Dear colleague,

Suppose a kinetic Monte Carlo run for hydrogen on Si(001) spends its steps on fast diffusion hops while desorption waits. Dividing the hop rates by a factor s saves steps, but it also shifts the branching between desorption channels. The question for this letter is how that shift responds when one condition is changed: the factor s, the starting configuration, the exit rate of either channel, or the temperature. For each change I predict the sign by reasoning and then calculate the size.

THE MODEL

Two H atoms form a pair with two configurations. In configuration 1 both atoms sit on one surface dimer; in configuration 2 they sit on neighbouring dimers. The pair hops from 1 to 2 at rate a and from 2 to 1 at rate b. It desorbs as H₂ from configuration 1 at rate e₁ (exit 1) and from configuration 2 at rate e₂ (exit 2). Desorption is irreversible, all rates are constant in time, and no other event occurs. The slowed simulation uses a/s and b/s and leaves e₁ and e₂ untouched. Since both hop rates are divided by the same s, their ratio is preserved.

Let P₁ and P₂ be the probabilities that the pair finally leaves by exit 1, starting from configuration 1 or 2. The first event decides:

P₁ = (e₁ + (a/s) P₂) / (e₁ + a/s)
P₂ = (b/s) P₁ / (e₂ + b/s)

Two ratios shorten the algebra: u = a/e₁ and v = b/e₂, the unslowed hop rate per exit rate in each configuration. With U = u + v, the equations become

P₁ = (s + u P₂)/(s + u),  P₂ = v P₁/(s + v),

and their solution is

P₁ = (v + s)/(U + s),  P₂ = v/(U + s).

The fast-equilibrium value p is the limit s → 0, in which hops are infinitely fast compared with exits:

p = v/U = b e₁/D,  D = a e₂ + b e₁.

The excess of P₁ over this value is

Δ = P₁ − p = (u/U) · s/(U + s) = s a e₁ e₂² / [D (D + s e₁ e₂)].

The last form follows from D = e₁ e₂ U. For s much smaller than U, Δ approaches s u/U², so the error is of first order in s.

The product form is the one to reason with. The first factor, u/U = 1 − p, is the room for error: the distance from p to certainty of exit 1. The second factor, w = s/(U + s), is the memory: it equals P₁ − P₂, the influence of the starting configuration on the outcome.

THE REFERENCE CASE

All four rates are Arrhenius rates with a common prefactor, which cancels in u and v. The barriers are assumed model parameters: E₁₂ = 1.7 eV for the hop 1 → 2, E₂₁ = 1.5 eV for the hop 2 → 1, ε₁ = 2.5 eV for exit 1 and ε₂ = 2.35 eV for exit 2. With Boltzmann's constant k,

u = exp[(ε₁ − E₁₂)/kT],  v = exp[(ε₂ − E₂₁)/kT].

At T = 700 K this gives u = 5.75 × 10⁵ and v = 1.32 × 10⁶. The fast-equilibrium value is p = 0.696. With s = 10⁵ the memory is w = 0.0502, so that P₁ = 0.711 and Δ = 0.0153. These numbers, and all that follow, belong to the model.

The unslowed simulation, s = 1, has an excess of its own, u/[U(U + 1)] = 1.61 × 10⁻⁷. The bias added by slowing is the difference between the two excesses:

P₁(s) − P₁(1) = (s − 1) u / [(U + 1)(U + s)] = 0.0153.

Each change below starts again from the reference case.

CHANGE A: THE FACTOR s IS DOUBLED

Reasoning. Slower hops give the pair more chance to desorb before it has forgotten where it started. The room u/U does not contain s, so the memory alone changes, and it rises. The error therefore grows. It less than doubles, because s also stands in the denominator of w.

Calculation. The ratio of new to old error is

Δ(2s)/Δ(s) = 2 (U + s)/(U + 2s) = 1.904,

and the error becomes Δ = 0.0290. The linear estimate s u/U² exceeds the full Δ by the factor 1 + s/U. That factor is 1.053 in the reference case and 1.106 after the doubling.

CHANGE B: THE PAIR STARTS IN CONFIGURATION 2

Reasoning. Memory now favours exit 2, so the error in the probability of exit 1 turns negative. Its room is the distance from p down to zero, which is p itself. Since v is larger than u here, p is larger than 1 − p, and the error is larger in magnitude than before.

Calculation. From P₂ = v/(U + s),

P₂ − p = −(v/U) · s/(U + s) = −0.0349.

The magnitude has grown by the factor v/u = 2.29.

A mixed start shows how the two signs combine. If a fraction q of the pairs starts in configuration 1, the error is

q (1 − p) w − (1 − q) p w = (q − p) w.

It vanishes at q = p. The hop equilibrium population is a different number, q = b/(a + b), and it coincides with p when e₁ = e₂. In the model q = 0.965, so a start from the equilibrated population still carries an error of 0.0135. Equilibrating the pair before the run does not remove the bias when the two exit rates differ.

CHANGE C: EXIT 2 BECOMES FASTER

Let the barrier ε₂ fall by 0.1 eV, with everything else held.

Reasoning. A pair that reaches configuration 2 now returns less often, so v falls and u stays. The room u/U grows, and the memory s/(U + s) grows too. Both factors push the error up. The probability P₁ itself moves the other way: written as P₁ = 1 − u/(U + s), it falls when v falls. Exit 1 thus loses share, while the slowed simulation overstates that share by more.

Calculation. The ratio v is multiplied by exp(−0.1 eV/kT) = 0.191. The fast-equilibrium value drops from 0.696 to 0.304, and P₁ drops from 0.711 to 0.379. The error rises from 0.0153 to 0.0752, a factor of 4.93.

CHANGE D: EXIT 1 BECOMES FASTER

Let ε₁ fall by 0.1 eV instead.

Reasoning. It is tempting to say that a faster exit leaves less time to equilibrate and must raise the error. Half of that is right: u falls, U falls, and the memory rises. But the room u/U shrinks, because exit 1 already takes a larger share at fast equilibrium. The derivative decides between the two effects:

∂Δ/∂u = s (v² + v s − u²) / [U² (U + s)²].

For u² < v(v + s) the error rises with u. The reference case has u < v, so it lies on this side, and a smaller u gives a smaller error. The shrinking room wins.

Calculation. The ratio u drops to 1.10 × 10⁵. The memory rises from 0.0502 to 0.0655, but the room falls from 0.304 to 0.0768. The error falls from 0.0153 to 0.00503.

The same derivative warns against extrapolating in the other direction. When ε₁ is raised, the error first grows and reaches its maximum at u = √[v(v + s)]. This corresponds to a rise of 0.0522 eV, where Δ = 0.0183. Beyond that point the error decreases, and for a rise of 0.2 eV it is 0.00535, below the reference value. A slower exit 1 can therefore raise or lower the error, depending on how far the barrier moves.

ε₁ is varied in the plot of Δ, with T = 700 K, s = 10⁵ and the other three barriers held at their reference values. The error rises to its maximum at ε₁ = 2.55 eV and falls on either side. The curve crosses the horizontal line of the reference error twice, first at the reference barrier of 2.5 eV and again beyond the maximum, and only between these crossings does a slower exit 1 give a larger error than the reference case.

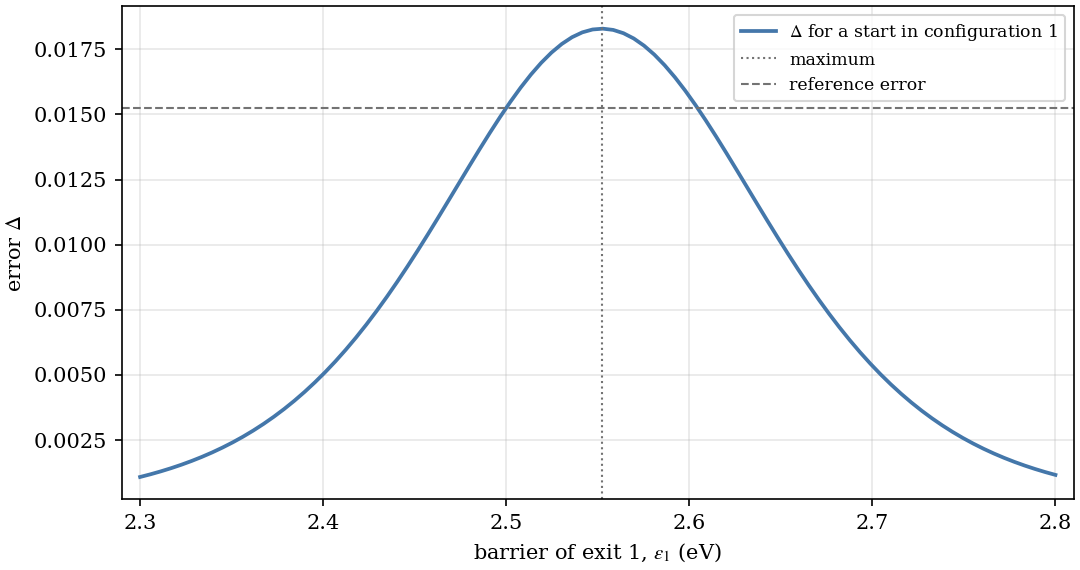

CHANGE E: THE SURFACE IS HOTTER

Let the temperature rise from 700 K to 750 K at the same s.

Reasoning. In each configuration the exit barrier is higher than the hop barrier, so heating speeds up desorption more than hopping. Both u and v fall, and the memory rises. For the room, look at

u/v = exp{−[(ε₂ − E₂₁) − (ε₁ − E₁₂)]/kT}.

The square bracket equals 0.0500 eV. It is positive, so u/v rises with temperature, and the room u/U rises with it. Both factors increase, and so does the error.

Calculation. At 750 K the ratios are u = 2.38 × 10⁵ and v = 5.15 × 10⁵. The memory goes from 0.0502 to 0.117, and the room from 0.304 to 0.316. The error becomes Δ = 0.0370, which is 2.43 times the reference value. Most of this growth comes from the memory, which increases by a factor of 2.34; the room contributes a factor of 1.04.

CHOOSING s FROM THE ERROR YOU ACCEPT

The result can be turned around. For a start in configuration 1 and an accepted excess δ smaller than u/U, setting Δ = δ and solving for s gives

s_max = δ U / (u/U − δ).

For δ = 0.01 the model allows s_max = 6.44 × 10⁴ at 700 K and 2.46 × 10⁴ at 750 K. The value of s used throughout this letter exceeds both limits. A factor tuned at the lower temperature must be reduced by 2.62 when the run is repeated at the higher one, if the excess is to stay at δ.